\section*{Fourth-order Magnus propagators: the assumption of known nodal Hamiltonians}

Kohn--Sham orbitals obey $i\dot\psi=H\psi$. We set $\hbar=1$ in formulas and restore it in numbers. In a finite basis $H$ is a Hermitian matrix, taken to depend smoothly on time and on the state. A step from $t$ to $t+h$ has the propagator $U=e^{\Omega}$, and the Magnus series for $\Omega$ converges if $\int_t^{t+h}\|H\|_2\,ds<\pi$, with $\|\cdot\|_2$ the spectral norm. With $H_k=H(t+c_kh)$ and $c_{1,2}=1/2\mp\sqrt3/6$, the two fourth-order propagators are
\begin{equation}\label{eq:m4}
U_{\mathrm M}=e^{\Omega_4},\qquad
\Omega_4=-\frac{ih}{2}(H_1+H_2)+\frac{\sqrt3}{12}h^2[H_1,H_2],
\end{equation}
\begin{equation}\label{eq:cf}
U_{\mathrm{CF}}=e^{-ih(aH_1+bH_2)}\,e^{-ih(bH_1+aH_2)},\qquad
a,b=\frac{3\mp2\sqrt3}{12}.
\end{equation}
Their order rests on the assumption that $H_1$ and $H_2$ are evaluated on the true solution. The Kohn--Sham Hamiltonian depends on the density, which at the nodes is still unknown when the step begins.

\subsection*{Where the assumption enters}

The Magnus series starts with
\begin{equation}
\Omega=-i\int_t^{t+h}\!H(s)\,ds-\frac12\int_t^{t+h}\!ds\int_t^{s}\!ds'\,[H(s),H(s')]+\dots
\end{equation}
Expand about the midpoint, $H(t+h/2+s)=K_0+sK_1+s^2K_2+\dots$ The omitted terms contain three or more integrations and vanish for constant $H$, so they are $O(h^4)$. Reversing the step inverts $U$, which makes $\Omega$ odd in $h$ at fixed midpoint. Hence
\begin{equation}\label{eq:taylor}
\Omega=-ihK_0-\frac{ih^3}{12}K_2+\frac{h^3}{12}[K_0,K_1]+O(h^5).
\end{equation}
The assumption enters when the $K_j$ are replaced by nodal values:
\begin{equation}
\frac{H_1+H_2}{2}=K_0+\frac{h^2}{12}K_2+O(h^4),\qquad
[H_1,H_2]=\frac{h}{\sqrt3}[K_0,K_1]+O(h^3).
\end{equation}
These relations turn Eq.~\eqref{eq:taylor} into $\Omega=\Omega_4+O(h^5)$.

Call the left and right exponents in Eq.~\eqref{eq:cf} $X$ and $Y$. Since $a+b=1/2$ and $b-a=\sqrt3/3$, we have $X+Y+[X,Y]/2=\Omega_4$. Because $H_2-H_1=O(h)$, $X-Y$ is $O(h^2)$ and $[X,Y]$ is $O(h^3)$, so the remaining Baker--Campbell--Hausdorff terms are $O(h^5)$.

\subsection*{The first correction}

Suppose the step uses $H_k+\delta H_k$, with $\delta H_k=O(h^p)$ and $p\ge1$. The two nodal matrices still differ by $O(h)$, so both propagators still agree up to $O(h^5)$, and their common exponent changes by
\begin{equation}\label{eq:delta}
\delta\Omega_4=-\frac{ih}{2}(\delta H_1+\delta H_2)+O(h^{p+2}).
\end{equation}
Nodal errors of $O(h^4)$ therefore preserve the error of $O(h^5)$ per step.

Now sample the external field at the nodes but freeze the state-dependent part $V$ of $H$ at its value at $t$. Then $\delta H_k=-c_kh\dot V+O(h^2)$, and $c_1+c_2=1$ gives
\begin{equation}\label{eq:frozen}
\delta\Omega_4=\frac{ih^2}{2}\dot V+O(h^3).
\end{equation}
A fixed interval takes a number of steps proportional to $1/h$, so this term leaves an accumulated error of first order in $h$.

\subsection*{A precessing Fe moment}

We model the moment by one normalised spinor, with spin direction $\mathbf n=\psi^\dagger\boldsymbol\sigma\psi$ and magnetic moment $-\mu\mathbf n$; $\boldsymbol\sigma$ denotes the Pauli matrices. We assume a $g$ factor of 2 and an exchange field of fixed splitting $\Delta$ that follows $\mathbf n$ instantaneously:
\begin{equation}
H=\tfrac12\boldsymbol\sigma\cdot\mathbf w+V,\qquad
\mathbf w=2\mu_{\mathrm B}\mathbf B(t),\qquad
V=-\tfrac12\Delta\,\boldsymbol\sigma\cdot\mathbf n .
\end{equation}
The spin obeys $\dot{\mathbf n}=(\mathbf w-\Delta\mathbf n)\times\mathbf n=\mathbf w\times\mathbf n$, so exchange exerts no torque on the true solution.

With frozen $V$, Eq.~\eqref{eq:frozen} becomes $\delta\Omega_4=-ih^2\Delta\,\boldsymbol\sigma\cdot\dot{\mathbf n}/4$. This is the effect of adding $(h\Delta/2)\dot{\mathbf n}$ to $\mathbf w$ during the step. To first order in $h$ the computed spin follows
\begin{equation}\label{eq:ll}
\dot{\mathbf n}=\mathbf w\times\mathbf n+\alpha\,(\mathbf w\times\mathbf n)\times\mathbf n,\qquad
\alpha=\frac{h\Delta}{2}.
\end{equation}
The expansion requires $h\Delta$, $h|\mathbf w|$ and $h\nu$ to be small, where $\nu$ is the angular frequency of the field. The new term is a Landau--Lifshitz damping created by the algorithm: in a static field it changes the Zeeman energy $\mathbf w\cdot\mathbf n/2$ at the rate $-\alpha|\mathbf w\times\mathbf n|^2/2$.

Take the rotating field $\mathbf w=(w_\perp\cos\nu t,\,w_\perp\sin\nu t,\,w_z)$ at resonance, $\nu=w_z$, and start from $\mathbf n=-\hat{\mathbf z}$. In the co-rotating frame $\mathbf w=(w_\perp,0,w_z)$ and
\begin{equation}
\dot{\mathbf n}=w_\perp\hat{\mathbf x}\times\mathbf n+\alpha\,[(\mathbf w\cdot\mathbf n)\,\mathbf n-\mathbf w].
\end{equation}
To first order in $\alpha$, write $\mathbf n=(\xi,\sin\varphi,-\cos\varphi)$ with $\xi=O(\alpha)$. Then
\begin{equation}
\dot\varphi=w_\perp-\alpha w_z\sin\varphi,\qquad \dot\xi=-\alpha w_\perp .
\end{equation}
For $\alpha=0$ the spin reaches $+\hat{\mathbf z}$ at $T=\pi/w_\perp$. Inserting $\varphi=w_\perp t$ in the correction and integrating gives $\varphi(T)=\pi-2\alpha w_z/w_\perp$ and $\xi(T)=-\pi\alpha$. The computed spin misses the pole by the angle
\begin{equation}\label{eq:miss}
\theta=\frac{h\Delta}{2}\sqrt{4\,\frac{B_z^2}{B_\perp^2}+\pi^2},\qquad \theta\ll1 .
\end{equation}

\subsection*{Size of the correction}

For bcc Fe the spin moment per atom is $\mu=2.13\,\mu_{\mathrm B}$ (compiled value, Ekholm 2018). We set $\Delta=I\mu/\mu_{\mathrm B}$ with an assumed Stoner parameter $I=1$~eV, so $\Delta=2.13$~eV and the following results are the model's.

Choose $B_z=10$~T, $B_\perp=1$~T and $h=0.001$~fs. The convergence integral is at most $h(\Delta+|\mathbf w|)/2=0.00162$, far below $\pi$. Freezing $V$ nevertheless produces a damping $\alpha=0.00162$. The reversal lasts $T=17.9$~ps, or 17.9 million steps, and Eq.~\eqref{eq:miss} gives $\theta=1.9^\circ$ for either propagator. Since $\theta$ is linear in $h$, reducing it to $0.1^\circ$ with frozen $V$ takes 19 times as many steps.

Freezing $V$ makes the spin miss the pole by the angle of Eq.~\eqref{eq:miss}, plotted here against $h$ for $\Delta=2.13$~eV and $B_\perp=1$~T, with $B_z=10$~T and with $B_z=B_\perp$. The lines have slope 1 although both propagators are nominally of fourth order, and at $B_z=10$~T the angle falls to $0.1^\circ$ only at $h=5.3 \times 10^{-5}$~fs. The full solution of Eq.~\eqref{eq:ll} for this field follows the line and departs from it only where $\theta$ is no longer small.

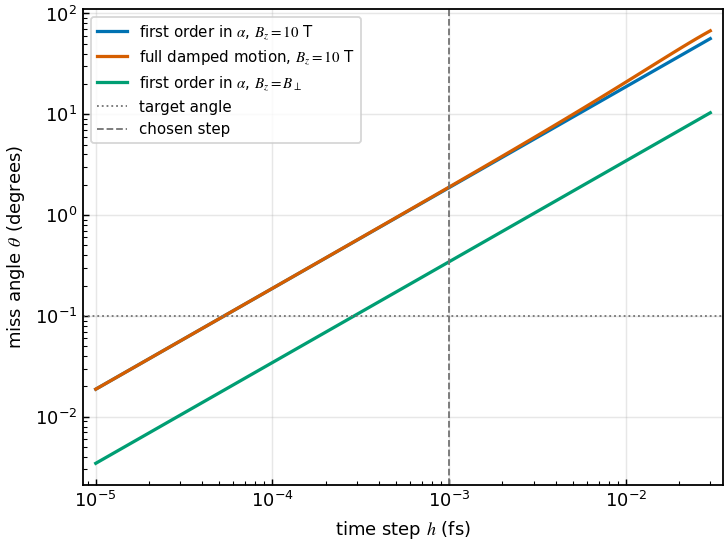

